# Equal-entropy temperature, Kauzmann point and the solid that returns

In a CALPHAD calculation each phase has a Gibbs energy function of temperature, and the stable phase of a pure element is the one with the lowest value. The solid's function is also evaluated above the melting point, and the liquid's function below it. This page derives where the two continued functions have equal entropy, and shows that a solid with the larger heat capacity becomes stable a second time on heating. The equi-entropy criterion removes that second solid field.

## Premises and conventions

1. The system is a pure element at fixed pressure. One solid phase $s$ and one liquid phase $L$ are compared; all other phases, including the vapour, are left out.
2. All quantities are molar. The symbol $\Delta$ means liquid minus solid, so $\Delta G = G_L - G_s$. The solid is stable where $\Delta G>0$ and the liquid where $\Delta G<0$.
3. At the melting temperature $T_m$ the Gibbs energies are equal, and the enthalpy of melting $\Delta H_m$ is positive.
4. The difference $\Delta C = C_{p,L}-C_{p,s}$ is a constant over the whole temperature range considered. The section on a rising heat capacity replaces this premise.

## Step 1: enthalpy and entropy differences

From $\Delta G = \Delta H - T\Delta S$ and $\Delta G(T_m)=0$, the entropy of melting is

$$\Delta S_m = \frac{\Delta H_m}{T_m} > 0 .$$

At constant pressure $dH = C_p\,dT$ and $dS = (C_p/T)\,dT$ hold for each phase. Subtracting the solid's relations from the liquid's and integrating from $T_m$ gives

$$\Delta H(T) = \Delta H_m + \int_{T_m}^{T}\Delta C\,dT' = \Delta H_m + \Delta C\,(T-T_m),$$

$$\Delta S(T) = \Delta S_m + \int_{T_m}^{T}\frac{\Delta C}{T'}\,dT' = \Delta S_m + \Delta C\,\ln\frac{T}{T_m}.$$

## Step 2: Gibbs energy difference

Inserting both into $\Delta G=\Delta H-T\Delta S$, with $T\Delta S_m = \Delta H_m T/T_m$, gives

$$\Delta G(T) = \Delta H_m\left(1-\frac{T}{T_m}\right) + \Delta C\left[T-T_m-T\ln\frac{T}{T_m}\right].$$

## Step 3: the extremum is the equal-entropy temperature

The derivative of the square bracket is $1-\ln(T/T_m)-1=-\ln(T/T_m)$. Hence

$$\frac{d\,\Delta G}{dT} = -\Delta S_m-\Delta C\ln\frac{T}{T_m} = -\Delta S(T).$$

An extremum of $\Delta G$ therefore requires $\Delta S=0$, which means equal entropies of liquid and solid. For $\Delta C\neq 0$ this equation has one solution:

$$\boxed{T^{*}=T_m\exp\left(-\frac{\Delta S_m}{\Delta C}\right)}$$

For $\Delta C=0$ the entropy difference stays at $\Delta S_m$, and there is no extremum.

The second derivative is

$$\frac{d^2\Delta G}{dT^2}=-\frac{\Delta C}{T},$$

so $T^*$ is a maximum of $\Delta G$ for $\Delta C>0$ and a minimum for $\Delta C<0$. Since $\Delta S(T^*)=0$, the value there is the enthalpy difference:

$$\Delta G(T^*)=\Delta H(T^*)=\Delta H_m+\Delta C\,(T^*-T_m).$$

## Step 4: liquid with the larger heat capacity, $\Delta C>0$

The exponent $-\Delta S_m/\Delta C$ is negative, so $T^*<T_m$. Here $T^*$ is the Kauzmann point: on cooling, the undercooled liquid loses entropy faster than the crystal, and at $T^*$ its excess entropy is used up. Below $T^*$ the continued liquid has less entropy than the crystal.

The function $\Delta G$ rises from $T=0$ to $T^*$ and falls from there on, passing through zero at $T_m$. It is thus positive between $T^*$ and $T_m$, and negative above $T_m$. Whether it has another zero below $T^*$ depends on its limit at low temperature. Because $T\ln T\to 0$ as $T\to 0$,

$$\lim_{T\to 0}\Delta G = \Delta H_m-\Delta C\,T_m = T_m(\Delta S_m-\Delta C).$$

If $\Delta C>\Delta S_m$, this limit is negative, and $\Delta G$ has one zero below the Kauzmann point; the continued liquid would be stable below that zero. If $\Delta C\le\Delta S_m$, the limit is not negative, and since $\Delta G$ rises from it there is no such zero.

## Step 5: solid with the larger heat capacity, $\Delta C<0$

Now the exponent is positive, so $T^*>T_m$. With

$$r=\frac{\Delta S_m}{|\Delta C|}>0,\qquad x=\frac{T}{T_m},$$

the equal-entropy temperature is $T^*=T_m e^{r}$. Inserting $\Delta H_m=r|\Delta C|T_m$ and $\Delta C=-|\Delta C|$ into the result of Step 2 gives

$$\frac{\Delta G}{|\Delta C|\,T_m}=r(1-x)-(x-1)+x\ln x = x\ln x-(1+r)(x-1)\equiv f(x).$$

**Existence of a second root.** The derivative $f'(x)=\ln x-r$ is negative for $x<e^r$ and positive for $x>e^r$. Three statements follow.

- Below $T_m$, $f$ falls towards $f(1)=0$, so it is positive and the solid is stable.
- Between $T_m$ and $T^*$, $f$ continues to fall, so it is negative and the liquid is stable.
- Above $T^*$, $f$ rises. Writing $f=x[\ln x-(1+r)(1-1/x)]$ shows that $f\to\infty$ as $x\to\infty$, since the logarithm grows without bound while the other term in the bracket stays finite. There is exactly one zero, at a temperature $T_2>T^*$.

On heating, the stable phases are therefore solid, liquid and solid again. The equal-entropy temperature lies between the two transitions.

**Upper bound on the second root.** At $x=e^{2r}$,

$$f(e^{2r})=2r\,e^{2r}-(1+r)(e^{2r}-1)=2e^{r}\,(r\cosh r-\sinh r).$$

The last bracket vanishes at $r=0$ and has the derivative $r\sinh r>0$, so it is positive for $r>0$. The root has then already been passed, and

$$T^*<T_2<\frac{(T^*)^2}{T_m}.$$

**Closed form.** Set $A=1+r$ and $y=T_m/T=1/x$. Dividing $f=0$ by $x$ gives $\ln x=A(1-1/x)$, or $-\ln y=A(1-y)$. Exponentiating and multiplying by $-A$ leads to

$$(-Ay)\,e^{-Ay}=-A\,e^{-A}.$$

The equation $we^{w}=z$ with $-1/e<z<0$ has two real solutions, one below $-1$ and one between $-1$ and 0. The melting point, $y=1$, gives $w=-A<-1$ and is the first. The second root is the other solution, the principal branch $W_0$ of the Lambert function, so $-Ay=W_0(-Ae^{-A})$ and

$$T_2=-\frac{A\,T_m}{W_0\left(-A\,e^{-A}\right)},\qquad A=1+\frac{\Delta S_m}{|\Delta C|}.$$

**Sign of the heat of transition.** At $T_2$ the Gibbs energies are equal, so $\Delta H(T_2)=T_2\Delta S(T_2)$. Because $T_2>T^*$, both sides are negative. The liquid would turn into solid on heating, and would absorb heat in doing so.

## Step 6: the equi-entropy criterion

The link between a returning solid and its entropy does not need a constant $\Delta C$. Suppose that $\Delta G$ is differentiable and changes from negative to positive at some temperature on heating. Its slope there cannot be negative. Since the slope equals $-\Delta S$, it follows that $S_s\ge S_L$ at that temperature. A solid can replace the liquid on heating only if its entropy is at least that of the liquid.

This motivates the following rule:

> **Equi-entropy criterion.** Above $T_m$, a solid phase is not admitted to the equilibrium calculation at temperatures where $S_s\ge S_L$.

For constant $\Delta C<0$ the rule acts as follows.

- At $T_m$ the solid is kept, because $\Delta S(T_m)=\Delta S_m>0$. The melting point is unchanged.
- From $T^*$ upwards the solid is excluded, because $\Delta S\le 0$ there. Since $T_2>T^*$, the second solid field disappears.
- At $T^*$ the liquid already has the lower Gibbs energy. Removing the solid there leaves the stable phase and its Gibbs energy unchanged.

The liquid is thus selected at every temperature above $T_m$. The rule changes the list of admitted phases and leaves both Gibbs energy functions as they are.

The restriction to $T>T_m$ matters for $\Delta C>0$. Below the Kauzmann point $S_s>S_L$ also holds, and without the restriction the rule would exclude the crystal at low temperature.

## Step 7: a solid whose heat capacity keeps rising

Now replace premise 4. Let $C_{p,L}$ be constant, and let the solid's heat capacity rise linearly above $T_m$ with slope $b>0$:

$$\Delta C(T)=\Delta C_m-b\,(T-T_m),\qquad \Delta C_m<0,\quad T\ge T_m.$$

Here $\Delta C_m$ is the value at the melting point. Since $(T'-T_m)/T'=1-T_m/T'$, integrating $\Delta C/T'$ gives

$$\Delta S(T)=\Delta S_m+(\Delta C_m+bT_m)\ln\frac{T}{T_m}-b\,(T-T_m).$$

A further integration, $\Delta G(T)=-\int_{T_m}^{T}\Delta S\,dT'$, gives

$$\Delta G(T)=-\Delta S_m(T-T_m)-(\Delta C_m+bT_m)\left[T\ln\frac{T}{T_m}-T+T_m\right]+\frac{b}{2}(T-T_m)^2 .$$

These expressions can be compared with the constant case that has the same $\Delta C_m$.

1. For $T>T_m$, $\Delta C(T)<\Delta C_m$. The entropy difference therefore falls faster than in the constant case, and reaches zero at a lower temperature.
2. Because $\Delta S$ is smaller at each $T>T_m$, its negative integral $\Delta G$ is larger. At the constant-case root $T_2$, the new $\Delta G$ is already positive.
3. The second derivative $-\Delta C(T)/T$ is positive, so $\Delta G$ is convex above $T_m$. It starts from zero with the negative slope $-\Delta S_m$, and so has one further root. By item 2 this root lies below the constant-case value.

The constant-$\Delta C$ formulas, evaluated with the difference at the melting point, are thus upper bounds on both temperatures when the solid's heat capacity rises in this way.

The second root also has an area rule. Since $\Delta G$ vanishes at $T_m$ and at $T_2$, the integral of $\Delta S$ between them is zero:

$$\int_{T_m}^{T^*}\Delta S\,dT=-\int_{T^*}^{T_2}\Delta S\,dT .$$

## Numerical illustration: a model of bcc tungsten

Take a model bcc metal in the role of tungsten, with its melting temperature set to 3695 K. The other parameters are assumed:

- enthalpy of melting: 50 kJ/mol
- heat capacity of the liquid: 50 J/(mol K)
- heat capacity of the solid at $T_m$: 80 J/(mol K)
- slope $b$ of the solid's heat capacity above $T_m$: 0.02 J/(mol K²)

The results below belong to this model.

The entropy of melting is $\Delta S_m=\Delta H_m/T_m=$ 13.5 J/(mol K), and the heat capacity difference at the melting point is $\Delta C_m=$ −30.0 J/(mol K). Their ratio gives $r=$ 0.451.

**Constant difference.** First hold the solid's heat capacity at its value at $T_m$. The boxed formula gives $T^*=T_m e^{r}=$ 5801 K. With $A=$ 1.451, the closed form gives $T_2=$ 8201 K, which lies below the bound $(T^*)^2/T_m=$ 9108 K.

Where does the solid have the lower Gibbs energy if no criterion is applied? The plot shows $\Delta G$ against temperature for $T_m=$ 3695 K, $\Delta H_m=$ 50 kJ/mol and a constant $\Delta C=$ −30.0 J/(mol K). The curve is positive, and the solid stable, below $T_m$ and again above $T_2=$ 8201 K; between these two zeros the liquid is stable, and the minimum lies at the equal-entropy temperature $T^*$.

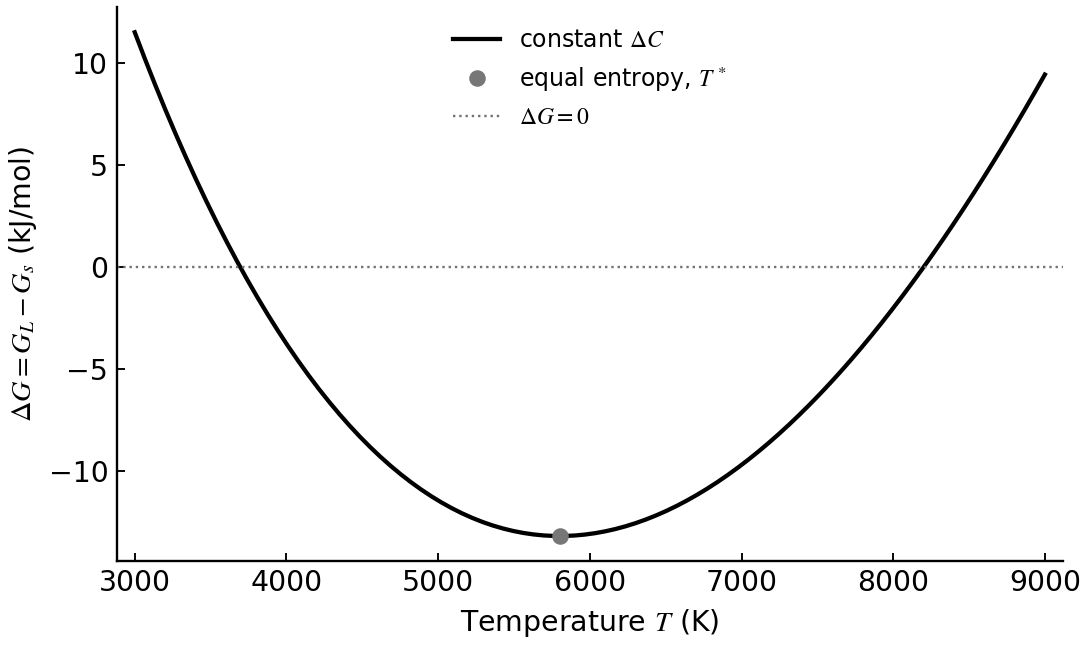

**Rising heat capacity.** Now include the slope $b$. Setting the expressions of Step 7 for $\Delta S$ and $\Delta G$ to zero and solving numerically gives the last column.

| Quantity | Constant $\Delta C$ | Rising $C_{p,s}$ |
|---|---|---|
| Equal-entropy temperature $T^*$ (K) | 5801 | 5063 |
| $\Delta G$ at $T^*$ (kJ/mol) | −13.2 | −9.75 |
| Return of the solid $T_2$ (K) | 8201 | 6339 |

The rising heat capacity lowers both temperatures, as derived. Without the criterion, the model with the rising heat capacity would melt at 3695 K and become solid again at 6339 K. With the criterion, the solid is excluded from 5063 K upwards, and the liquid is selected at every temperature above the melting point.